Appendix: Reversible wall adsorption and the spreading of a water pulse

Taylor-Aris spreading in a flat channel rests on the premise that the walls return every molecule at once. This appendix replaces that premise by weak, reversible adsorption and derives the first correction to the arrival-time variance.

1. Premises and conventions

Two parallel walls at y = 0 and y = H enclose a steady, isothermal carrier flow with velocity v(y) = 6uη(1 − η), where η = y/H and u is the mean speed. The water vapor is dilute, its diffusion coefficient D is constant, and nothing varies across the channel width. A pulse of negligible duration, taken as an instantaneous release, starts at x = 0. Its arrival is recorded as the gap-averaged concentration at x = L.

With nonadsorbing walls, the arrival-time variance to leading order in L is

V₀ = 2D_eff L/u³, D_eff = D[1 + u²H²/(210D²)].

"Leading order in L" means the part of the variance that grows in proportion to L. Release and detection contribute terms independent of L, which are left out both here and in the correction.

2. Where the assumption enters

The concentration c obeys

∂c/∂t + v ∂c/∂x = D(∂²c/∂x² + ∂²c/∂y²).

The nonadsorbing premise enters through the wall condition ∂c/∂y = 0. It is now replaced by exchange with an initially empty adsorbed layer of a molecules per unit wall area:

da/dt = k_a c_w − a/τ.

Here c_w is the gas concentration at the wall, k_a is the adsorption velocity and τ is the mean residence time on the wall. Adsorption is linear, so the sites do not fill appreciably, and adsorbed water does not react. At equilibrium a = Kc_w with K = k_aτ. The ratio of adsorbed to gaseous water, counting both walls, is then

k = K/(H/2).

The first correction is the term linear in k at fixed τ.

3. Derivation

Let ĉ be the Laplace transform of c in time, with variable s. The transformed layer equation gives the flux into each wall as

sâ = sKĉ/(1 + sτ).

Far downstream, the slowest-decaying transverse mode remains, ĉ ∝ f(y) exp(−κx), where κ → 0 as s → 0. It satisfies

sf = Df″ + Dκ²f + vκf,

with outward wall flux −D ∂f/∂n = sKf/(1 + sτ).

The logarithm of the normalized transform of the arrival curve is −s(mean) + s²(variance)/2 + …. Writing κ = κ₁s + κ₂s² + … therefore gives, to leading order in L, a mean κ₁L and a variance −2κ₂L.

Set f = 1 + sf₁ + s²f₂ + …, with the gap average ⟨f₁⟩ = 0. At order s,

1 = Df₁″ + κ₁v, −D ∂f₁/∂n = K.

Averaging over the gap gives 1 = −k + κ₁u, hence κ₁ = (1 + k)/u. Adsorption delays the mean arrival by the factor 1 + k.

The transverse profile is f₁ = (H²/D)G(η), where G″ = 1 − 6(1 + k)η(1 − η). The wall condition and the zero average fix

G = (1 + k)(η⁴ − 2η³ + η² − 1/30)/2 − k(η² − η + 1/6)/2.

Two values are needed from it:

G at either wall = −(1 + 6k)/60,
⟨vG⟩/u = (1 + k)/210 + k/60.

At order s², the equation and its wall condition are

f₁ = Df₂″ + Dκ₁² + κ₁vf₁ + κ₂v,
−D ∂f₂/∂n = K(f₁ − τ).

Their gap average is

0 = −k(f₁,wall − τ) + Dκ₁² + κ₁⟨vf₁⟩ + κ₂u.

Solving for κ₂ and inserting the two values of G yields the variance

V = (2L/u)[D(1 + k)²/u² + H²(1 + 9k + 51k²/2)/(210D) + kτ].

At k = 0 this returns V₀. The part linear in k is the first correction:

ΔV = (2Lk/u)[2D/u² + 3H²/(70D) + τ].

Relative to the nonadsorbing result, it is

ΔV/V₀ = k[2D/u² + 3H²/(70D) + τ]/[D/u² + H²/(210D)].

The channel length cancels from this ratio.

4. Meaning of the three terms

The first term comes from axial diffusion: the delay factor 1 + k stretches the associated spread in time, and its square multiplies the associated variance. The second comes from transverse diffusion. Adsorption and desorption add a concentration difference between the walls and the midplane, and raise the coefficient of H²/(210D) from 1 to 1 + 9k at first order.

The third term is the randomness of the wall visits. It can be obtained separately for a transversely mixed gas. During a gas-phase time L/u, a molecule adsorbs at the rate 2k_a/H = k/τ, so the mean number of visits is kL/(uτ). The visits are Poisson distributed, and each lasts an exponentially distributed time with mean square 2τ². The variance of the total wall time is the product of the mean number and this mean square, 2kτL/u. This is the third term of ΔV.

The mean delay depends on k but not on τ at fixed k. The variance depends on both. A small shift in mean arrival therefore does not by itself imply a small change in pulse width.

5. Size for a water pulse in N₂

The reactor gap is H = 5 mm. The remaining parameters define a model system and are assumed: D = 400 cm²/s for water in the N₂ carrier, u = 5 m/s, L = 0.5 m, k = 0.05 and τ = 10 ms. The corresponding equilibrium length is K = 0.125 mm.

Without adsorption, the mean arrival time is 100 ms and the variance is V₀ = 321 ms², a standard deviation of 17.9 ms. The three terms in the bracket of ΔV are:

Axial diffusion, 2D/u²: 3.20 ms
Transverse diffusion, 3H²/(70D): 0.0268 ms
Wall residence, τ: 10 ms

The wall-residence term exceeds the sum of the other two. Together they give ΔV = 132 ms², or 41.3 percent of V₀. The standard deviation rises to 21.3 ms, while the mean arrival is delayed by 5 percent.

The terms quadratic in k add a further 0.26 percent of V₀, so the linear correction accounts for most of the change in this model.

The relative correction can also be turned into a bound on adsorption. With D, u, H and τ held at the values above, keeping ΔV below 10 percent of V₀ requires k < 0.0121. For this model pulse, the nonadsorbing premise must therefore be judged by the wall residence time as well as by the amount adsorbed.

Keeping ΔV below 10 percent of V₀ turns the relative correction into an upper bound on k, which is plotted here against τ with D, u and H held at the values above. For short residence times the bound levels off near 0.0497. It has fallen to half this value where τ equals the sum of the other two terms, 3.23 ms (vertical line), and continues to fall as τ grows.

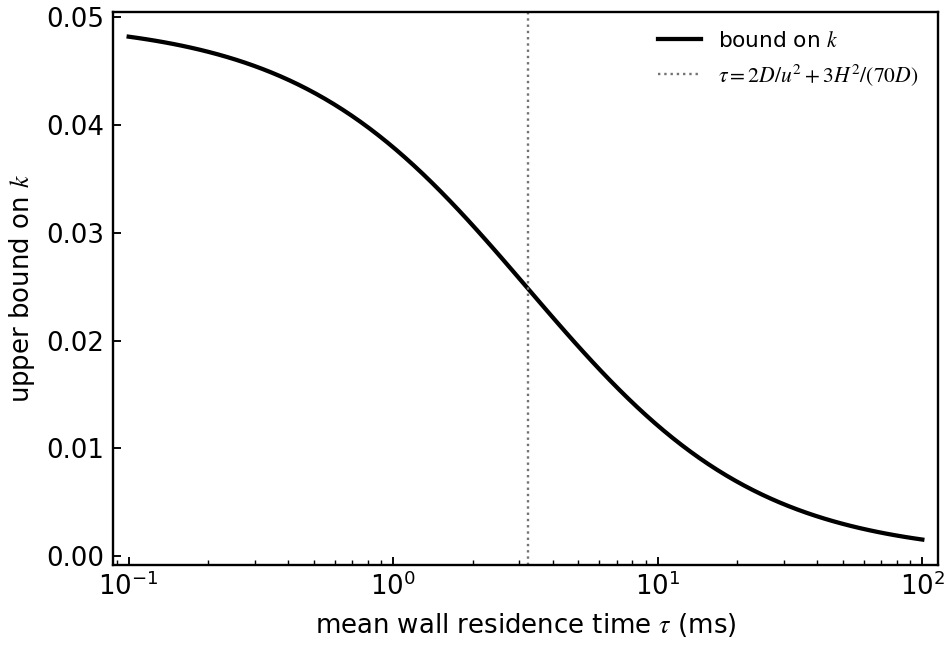

